SOLUTION KEY: Period and layer count of a neutrally swollen lamellar film

Question. A symmetric diblock copolymer film takes up a neutral solvent until the polymer volume fraction is p. Find how the lamellar period L and the ratio h/L depend on p, find the number n of layers, and evaluate the results for a model high-χ PS-b-P2VP film that is still ordered at p = 0.6.

PREMISES AND CONVENTIONS

1. Each chain has N monomers, half A and half B. Both kinds have volume v and statistical length b, so that an unstretched chain has mean-square end-to-end distance Nb². The solvent does not change b.
2. The solvent is uniformly distributed, interacts equally with A and B, and mixes with additive volumes. The A–B interaction energy per volume is (kT/v)χφ_Aφ_B, where φ_A and φ_B are volume fractions.
3. Segregation is strong: interfaces are narrow compared with L, and blocks are strongly stretched. The free energy per chain that depends on L is the sum of an interfacial and a stretching term.
4. The lamellae lie parallel to the substrate. The same block covers both film surfaces, the film area is fixed, the thickness is uniform, and the layer count reaches equilibrium at each p.

L is the period that minimises the free energy without confinement. The period in the film is λ = h/n.

STEP 1. Interfacial tension

Let φ be the A share of the polymer, so φ_A = pφ and φ_B = p(1 − φ). The interaction energy per volume is

(kT/v) p²χ φ(1 − φ) = (p kT/v) (pχ) φ(1 − φ).

Per polymer volume, χ has therefore become χ_eff = pχ. The solvent terms depend on p alone, so they do not affect L.

For long chains at a narrow interface, ground-state dominance gives the conformational energy per volume

(kT b²/24v) [(φ_A′)²/φ_A + (φ_B′)²/φ_B] = (kT/v) p b²(φ′)²/[24φ(1 − φ)],

where the prime is d/dz across the interface. The tension γ is the minimum of the integral over z of both energies. Since α² + β² ≥ 2αβ, the integrand is at least

2(kT/v) √(p³χb²/24) |φ′|.

Integrating from φ = 0 to φ = 1 gives

γ = (kT b/v) p^(3/2) √(χ/6).

Equality requires φ′ = √(24pχ) φ(1 − φ)/b. This is satisfied by φ = ½[1 + tanh(z/w)] with w = b/√(6pχ), so the bound is attained.

STEP 2. Area per chain

One period contains two interfaces, and each chain crosses one of them. With interfacial area Σ per chain, the volume per chain is ΣL/2, of which a fraction p is polymer:

pΣL/2 = Nv, so Σ = 2Nv/(pL).

The interfacial energy per chain is

γΣ/kT = 2Nb √(pχ/6)/L.

The factor p^(3/2) in γ and the factor 1/p in Σ combine to p^(1/2).

STEP 3. Stretching energy

Each block has m = N/2 monomers and belongs to a layer of height H = L/4 that starts at the interface, z = 0. A path z(s), with s counting monomers from the junction, has stretching energy (3kT/2b²)∫(dz/ds)² ds.

All free ends are tension-free, and all paths contain m monomers, whatever their end height z₀. A quadratic potential meets both conditions, because the quarter period of harmonic motion does not depend on amplitude:

z = z₀ sin(πs/2m), dz/ds = (π/2m) √(z₀² − z²).

The energy of this path is 3π²z₀² kT/(16mb²).

The end heights must produce a uniform polymer density. Take the normalised distribution

g(z₀) = z₀/[H√(H² − z₀²)], 0 < z₀ < H.

The number of monomers per unit height and per chain at z is then

(2m/π) ∫ from z to H of g(z₀) dz₀/√(z₀² − z²).

Substitute z₀² = z²cos²θ + H²sin²θ. The integral becomes (1/H)∫dθ from 0 to π/2, which is π/(2H). The density is m/H at every z, as required.

For the mean of z₀², put z₀ = H sin θ, so that g dz₀ = sin θ dθ. Then

⟨z₀²⟩ = H² ∫ sin³θ dθ from 0 to π/2 = 2H²/3.

The energy per block is π²H²kT/(8mb²). With H = L/4 and m = N/2, the two blocks together give

F_stretch/kT = π²L²/(32Nb²).

At given L this contains no p: dilution changes the area per chain but not the paths along z.

STEP 4. Equilibrium period

The free energy per chain is

F/kT = π²L²/(32Nb²) + 2Nb √(pχ/6)/L.

Setting dF/dL = 0 gives

π²L/(16Nb²) = 2Nb √(pχ/6)/L²,

L³ = (32/π²) N²b³ √(pχ/6),

L = [32/(π²√6)]^(1/3) b N^(2/3) (pχ)^(1/6).

Both terms of F have positive second derivatives for L > 0, so this is the minimum. At fixed N, b and χ,

L = L₀ p^(1/6),

where L₀ is the dry period, at p = 1.

STEP 5. Thickness measured in periods

At fixed area the polymer volume is conserved: ph = h₀, with h₀ the dry thickness. Therefore

h = h₀/p and h/L = (h₀/L₀) p^(−7/6).

Of the exponent −7/6, −1 comes from the thickening of the film and −1/6 from the shrinking of the period.

STEP 6. Integer number of layers

With the same block at both surfaces, the film holds n whole periods, so λ = h/n. The surface energy is the same for every n. Write x = h/L. Using the condition for L from Step 4, the free energy per chain at period λ is proportional to

e_n = (λ/L)² + 2L/λ = x²/n² + 2n/x.

The counts n and n + 1 have equal energy when

x²[1/n² − 1/(n + 1)²] = 2/x,

which gives the threshold

x_n = [2n²(n + 1)²/(2n + 1)]^(1/3).

For x above x_n, n + 1 layers have the lower energy of the two. As a function of continuous n, e_n is convex, so comparison with the two neighbouring counts identifies the minimum. Hence n layers are stable for x_(n−1) < x < x_n, with x₀ = 0.

The ratio h/L thus varies smoothly as p^(−7/6), while n rises in unit steps. The step from n to n + 1 occurs at

p_n = [h₀/(L₀x_n)]^(6/7).

STEP 7. Numerical illustration

The model PS-b-P2VP film has assumed parameters N = 400, b = 0.7 nm and χ = 0.15. The dry thickness is given as h₀ = 120 nm, and p = 0.6.

Order. For a symmetric diblock, Leibler's mean-field theory with χ replaced by pχ places the ordering threshold at the minimum over y > 0 of

2/[4G(½) − G(1)], with G(f) = 2[fy + exp(−fy) − 1]/y².

This minimum is 10.49. The model film has pχN = 36, which lies above it, so the film is ordered. The interface width 2w = 1.91 nm is less than a tenth of the swollen period found below, in accordance with premise 3.

Period and thickness:

L₀ = 30.4 nm
L = L₀p^(1/6) = 27.9 nm
h = h₀/p = 200 nm

Thickness in periods:

dry: h₀/L₀ = 3.95
swollen: h/L = 7.16
ratio: p^(−7/6) = 1.81

Layer count:

dry: x₃ = 3.45 and x₄ = 4.46 enclose 3.95, so n = 4
swollen: x₆ = 6.47 and x₇ = 7.48 enclose 7.16, so n = 7

On the way from the dry to the swollen state, the count rises by one at p₄ = 0.900, p₅ = 0.756 and p₆ = 0.654.

The plot below shows h/L and the equilibrium layer count n against p for the model film, with h₀ = 120 nm, N = 400, b = 0.7 nm and χ = 0.15 held fixed. As p falls from 1 to 0.6, h/L rises smoothly, while n follows it in three unit steps, from 4 to 7.

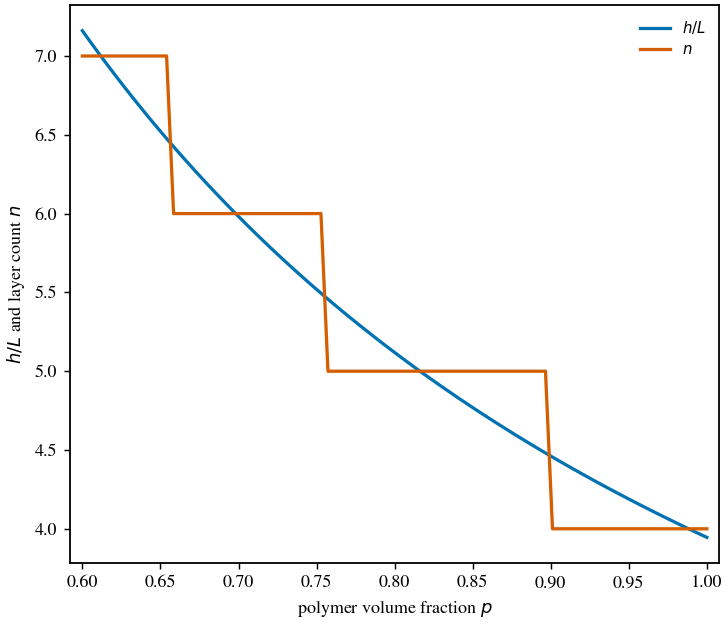

In the swollen film, λ = h/n = 28.6 nm. This exceeds L by 2.3 %, the stretch needed to fit a whole number of periods.

ANSWER. L ∝ p^(1/6) and h/L ∝ p^(−7/6). For the model film at p = 0.6, the period without confinement is 27.9 nm, h/L is 7.16, and the film contains 7 layers.